Seminumerical exchange and overlap fitting

Premises and notation

Hartree atomic units are used, with lengths in bohr and energies in hartree. Greek indices run over basis functions, g runs over grid points, and ᵀ marks a transpose.

P1. The N basis functions φ_μ(r) are real, continuous, bounded, square-integrable and linearly independent. Their overlap matrix S_μν = ∫ φ_μ φ_ν d³r is therefore symmetric and positive definite.

P2. The system is a closed shell, and P is the real symmetric density matrix of one spin. The exchange matrix and the exchange energy of both spins are

K_μν = Σ_λτ P_λτ (μλ|ντ),  E_x = −tr(PK),  (1)

where (μλ|ντ) = ∬ φ_μ(r) φ_λ(r) φ_ν(r′) φ_τ(r′)/|r − r′| d³r d³r′.

P3. The overlaps and the potential integrals

A_ντ(r) = ∫ φ_ν(r′) φ_τ(r′)/|r − r′| d³r′  (2)

are known analytically, each at a cost independent of N.

P4. A quadrature has N_g points r_g with weights w_g > 0, and A_ντ(g) stands for A_ντ(r_g). The N × N_g matrix

X_μg = w_g^(1/2) φ_μ(r_g)  (3)

has rank N, which requires N_g ≥ N. The grid overlap S̃ = XXᵀ is then positive definite, because vᵀS̃v = |Xᵀv|² > 0 for every nonzero vector v.

Results

Result 1 (seminumerical exchange). Analytic integration over r′ and quadrature over r in (1) give

F = PX,  G_νg = Σ_τ A_ντ(g) F_τg,  K̃ = XGᵀ,  (4)

that is, K̃_μν = Σ_g X_μg Σ_τ A_ντ(g) F_τg. The cost is O(N² N_g).

Result 2 (overlap fitting). The matrix

Q = S (XXᵀ)⁻¹ X  (5)

satisfies QXᵀ = S. Among all matrices with this property it is the closest to X in the Frobenius norm. Replacing the left factor X in K̃ by Q gives the fitted exchange matrix

K^Q = QGᵀ = S S̃⁻¹ K̃.  (6)

Result 3 (least-squares form and errors). Define

u_ν(r) = Σ_λτ P_λτ φ_λ(r) A_ντ(r),  (7)

the exchange operator applied to φ_ν. Then K^Q_μν is the analytic overlap of φ_μ with the weighted least-squares fit of u_ν on the grid; this is called the pseudospectral form. Let η_ν be the part of u_ν orthogonal to all basis functions, and let Y_νg = w_g^(1/2) η_ν(r_g). The errors are

K̃ − K = (S̃ − S) S⁻¹ K + XYᵀ,  (8)

K^Q − K = S S̃⁻¹ XYᵀ.  (9)

Result 4 (linear scaling). Consider systems of growing size that satisfy the following conditions, with b, L, n, σ₁ and σ₂ independent of N.

L1. Each φ_μ vanishes outside a sphere of radius b_μ ≤ b about its centre R_μ.

L2. P_λτ = 0 when the two centres are more than L apart.

L3. A ball of radius t contains the centres of at most n(t) basis functions, and N_g is proportional to N.

L4. The eigenvalues of S̃ lie between σ₁ > 0 and σ₂.

Under L1 to L3, K̃ costs O(N). With L4 added, K^Q costs O(N) for a fixed tolerance on S̃⁻¹ in the spectral norm.

Proof of Result 1

By (2), the integral over r′ gives (μλ|ντ) = ∫ φ_μ φ_λ A_ντ d³r. Inserting this in (1) and using (7),

K_μν = ∫ φ_μ(r) u_ν(r) d³r.  (10)

The functions A_ντ are bounded. The region |r − r′| < 1 contributes a bounded amount because the basis functions are bounded and the Coulomb singularity is integrable, and the remaining region does so by the Cauchy–Schwarz inequality. Hence u_ν is square-integrable.

Multiply (7) at r_g by w_g^(1/2). Since P is symmetric,

w_g^(1/2) u_ν(r_g) = Σ_τ A_ντ(g) Σ_λ P_τλ X_λg = Σ_τ A_ντ(g) F_τg = G_νg.  (11)

The quadrature of (10) is therefore

Σ_g w_g φ_μ(r_g) u_ν(r_g) = Σ_g X_μg G_νg = K̃_μν,

with one factor w_g^(1/2) carried by X and the other by G.

Forming X takes N N_g function values. Each of the three steps in (4) takes N² N_g multiplications and additions, and the middle step also takes at most N² N_g potential integrals. The total is O(N² N_g), or O(N³) when N_g is proportional to N.

The indices μ and ν are treated differently, so K̃ and K^Q need not be symmetric. Either may be replaced by its symmetric part without changing E_x, because tr(PW) = tr(PWᵀ) for any square matrix W when P is symmetric.

Proof of Result 2

Multiplying (5) by Xᵀ gives QXᵀ = S S̃⁻¹ S̃ = S. Multiplying it by Gᵀ gives QGᵀ = S S̃⁻¹ XGᵀ, which is (6). The fit can thus be applied to the finished K̃ at a cost O(N³), which lies within O(N² N_g) since N_g ≥ N.

Any matrix Q′ with Q′Xᵀ = S has the form Q + Z with ZXᵀ = 0. From (5), Q − X = (S − S̃) S̃⁻¹ X, so

tr[(Q − X) Zᵀ] = tr[(S − S̃) S̃⁻¹ (ZXᵀ)ᵀ] = 0.

With the Frobenius norm ‖W‖² = tr(WWᵀ), the cross term therefore drops out:

‖Q′ − X‖² = ‖Q − X‖² + ‖Z‖².

The minimum is at Z = 0, that is, at Q′ = Q. If S̃ = S, then Q = X and the fit changes nothing.

Proof of Result 3

Approximate u_ν by Σ_κ φ_κ C_κν. By (3) and (11), the weighted squared misfit on the grid is

J_ν = Σ_g w_g [u_ν(r_g) − Σ_κ φ_κ(r_g) C_κν]² = Σ_g [G_νg − Σ_κ X_κg C_κν]².

Its derivatives are

∂J_ν/∂C_μν = −2 (XGᵀ − S̃C)_μν.

The Hessian 2S̃ is positive definite, so the unique minimum is at C = S̃⁻¹ XGᵀ. Putting the fitted function in place of u_ν in (10) and integrating analytically gives

∫ φ_μ Σ_κ φ_κ C_κν d³r = (SC)_μν = (S S̃⁻¹ XGᵀ)_μν = K^Q_μν.

For the errors, split u_ν into a part in the span of the basis and a remainder:

u_ν = Σ_κ φ_κ B_κν + η_ν,  ∫ φ_μ η_ν d³r = 0.

Inserting this in (10) gives K = SB, so B = S⁻¹K. Sampling it on the grid with the factor w_g^(1/2) gives

Gᵀ = XᵀS⁻¹K + Yᵀ.  (12)

Multiplication of (12) from the left by X yields K̃ = S̃S⁻¹K + XYᵀ, and subtracting K gives (8). Multiplication by Q, with QXᵀ = S, yields K^Q = K + QYᵀ, which is (9).

The fit thus removes the first term of (8), the quadrature error of the part of u_ν that the basis represents. It multiplies the second term, the quadrature value of the vanishing integrals ∫ φ_μ η_ν d³r, by S S̃⁻¹. If every u_ν lies in the span of the basis, then Y = 0 and K^Q = K on any grid that satisfies P4.

Proof of Result 4

Say that two functions have an S-junction when their spheres overlap, and a P-junction when their element of P is nonzero. Without an S-junction the product φ_ν φ_τ vanishes everywhere by L1, and so does A_ντ. Written in full, (4) is

K̃_μν = Σ_g Σ_λτ X_μg X_λg P_λτ A_ντ(g).

A term vanishes unless it forms a chain of spheres: r_g lies in the spheres of μ and λ, λ has a P-junction with τ, and τ has an S-junction with ν. Skipping all other terms is chain-of-spheres screening, and under L1 and L2 it leaves K̃ unchanged.

Fix a grid point and follow the chain.

(a) At most n(b) elements X_μg are nonzero.

(b) Each λ has at most n(L) partners τ, so F takes at most n(b) n(L) operations. The centres of these τ lie within b + L of r_g.

(c) Each τ has at most n(2b) partners ν, so G takes at most n(b + L) n(2b) integrals and operations. The centres of these ν lie within 3b + L of r_g.

(d) Adding the contribution of the point to K̃ takes at most n(b) n(3b + L) operations.

None of these bounds depends on N. The partners are found by sorting the centres once into cubic cells of fixed size and inspecting a fixed number of cells in each search. The total cost is O(N_g) = O(N).

Call the largest distance between centres joined by a nonzero element the range of a matrix. By (a) and (c), the range of K̃ is at most 4b + L; by L1, those of S and S̃ are at most 2b. For the fit, put

γ = 2/(σ₁ + σ₂),  M = 1 − γS̃,  q = (σ₂ − σ₁)/(σ₂ + σ₁) < 1,

where 1 in M is the unit matrix. By L4, the eigenvalues of M lie between −q and q. Since γS̃ = 1 − M, the geometric sum gives

S̃⁻¹ − γ (1 + M + … + M^(m−1)) = M^m S̃⁻¹.  (13)

The spectral norm of the right side is at most q^m/σ₁, so a fixed tolerance is met with a number of terms m independent of N. The range of a product is at most the sum of the ranges of its factors. With the truncated sum in place of S̃⁻¹, (6) is therefore a fixed number of products of matrices of bounded range. By L3 these have a bounded number of nonzero elements in each row, and each product costs O(N).

Illustration: a model silica cluster

The model is one SiO₄ tetrahedron with an assumed Si–O distance d = 3.0 bohr. Silicon is at the origin, and the oxygen atoms are at d/√3 times (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1). The nine basis functions are normalised s Gaussians,

φ_μ = (2ζ_μ/π)^(3/4) exp(−ζ_μ |r − R_μ|²).

The assumed exponents are 0.4 bohr⁻² on silicon and, on each oxygen, 0.8 bohr⁻² for a broad function and 1.6 bohr⁻² for a tight one. The assumed state is ionic, with four electron pairs occupying the broad oxygen functions. On these four functions P is the inverse of their overlap block, and elsewhere it is zero, so that PSP = P and tr(PS) = 4. All numbers below belong to this model.

By the Gaussian product theorem, φ_ν φ_τ is S_ντ times a Gaussian of unit charge with exponent p = ζ_ν + ζ_τ and centre R_p = (ζ_ν R_ν + ζ_τ R_τ)/p, where

S_ντ = [2 (ζ_ν ζ_τ)^(1/2)/p]^(3/2) exp(−ζ_ν ζ_τ |R_ν − R_τ|²/p).

Gauss's law gives its potential:

A_ντ(r) = S_ντ erf(p^(1/2) t)/t,  t = |r − R_p|.

Inverse exponents add when Gaussians are convolved. For two products with exponents p and p′ and centres a distance D apart, the analytic reference is therefore

(μλ|ντ) = S_μλ S_ντ erf([pp′/(p + p′)]^(1/2) D)/D,

with the limits taken at t = 0 and D = 0.

The grid is cubic, with an assumed spacing h = 1.2 bohr and weights h³. Each coordinate takes the values ±h/2, ±3h/2 and ±5h/2, giving 216 points. The smallest eigenvalue of S̃ is 0.141, so P4 holds. The diagonal of S̃ is 1.079 for a broad oxygen function and 1.818 for a tight one, whereas that of S is 1.

The plot below shows the diagonal of S̃ against the spacing h, with the exponents, the distance d and the number of points, 216, held fixed. The silicon element stays close to 1, while the oxygen elements pass above and below it, the tight one most strongly, with its peak near h = 1.2 bohr, where a grid point lies almost on each oxygen atom. Such deviations of S̃ from S enter the first term of (8), which the fit removes.

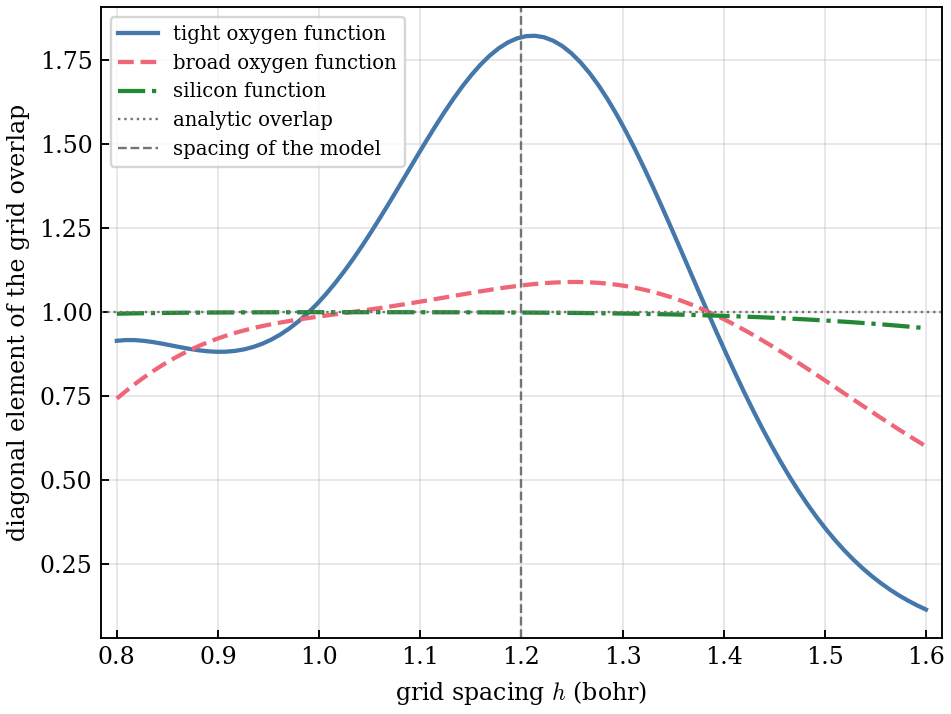

For Gaussians, L1 and L2 are imposed by thresholds. Each sphere ends where its function has fallen to an assumed fraction ε = 0.01 of its peak, so b_μ = [ln(1/ε)/ζ_μ]^(1/2). The radii are 3.39 bohr for silicon and 2.40 and 1.70 bohr for oxygen. Elements of X outside the spheres are set to zero, also in forming S̃, and integrals without an S-junction are omitted. In forming F, elements of P smaller in magnitude than an assumed threshold of 0.001 are dropped. The matrix S in (6) and the matrix P in the trace for E_x are kept whole.

The O–O distance is 4.90 bohr, so spheres on different oxygen atoms do not overlap. The element of P between two occupied functions is −6.77 × 10⁻⁵ and is dropped. Each occupied function thus keeps one P-junction, with itself, and three S-junctions: with itself, its tight partner and the silicon function. Of the 17496 index triples (ν, τ, g) in (4), 360 survive.

The exchange energies and their relative errors E_x/E_x(analytic) − 1 are:

Method | E_x (hartree) | Error (%)
Analytic, (1) | -4.0370 | 0
Plain grid, (4), unscreened | -4.9215 | 21.91
Plain grid, (4), screened | -4.9213 | 21.90
Overlap fitted, (6), unscreened | -4.0418 | 0.12
Overlap fitted, (6), screened | -4.0686 | 0.78

With and without screening, the fit reduces the error of the model's exchange energy by more than a factor of ten.

Removing the four tight functions from the basis changes neither the analytic nor the plain energy, because these functions are unoccupied. It does shrink the space in which u_ν is fitted, and so changes the remainder η_ν that enters (9). The error of the unscreened fitted energy then rises from 0.12 % to 12.91 %.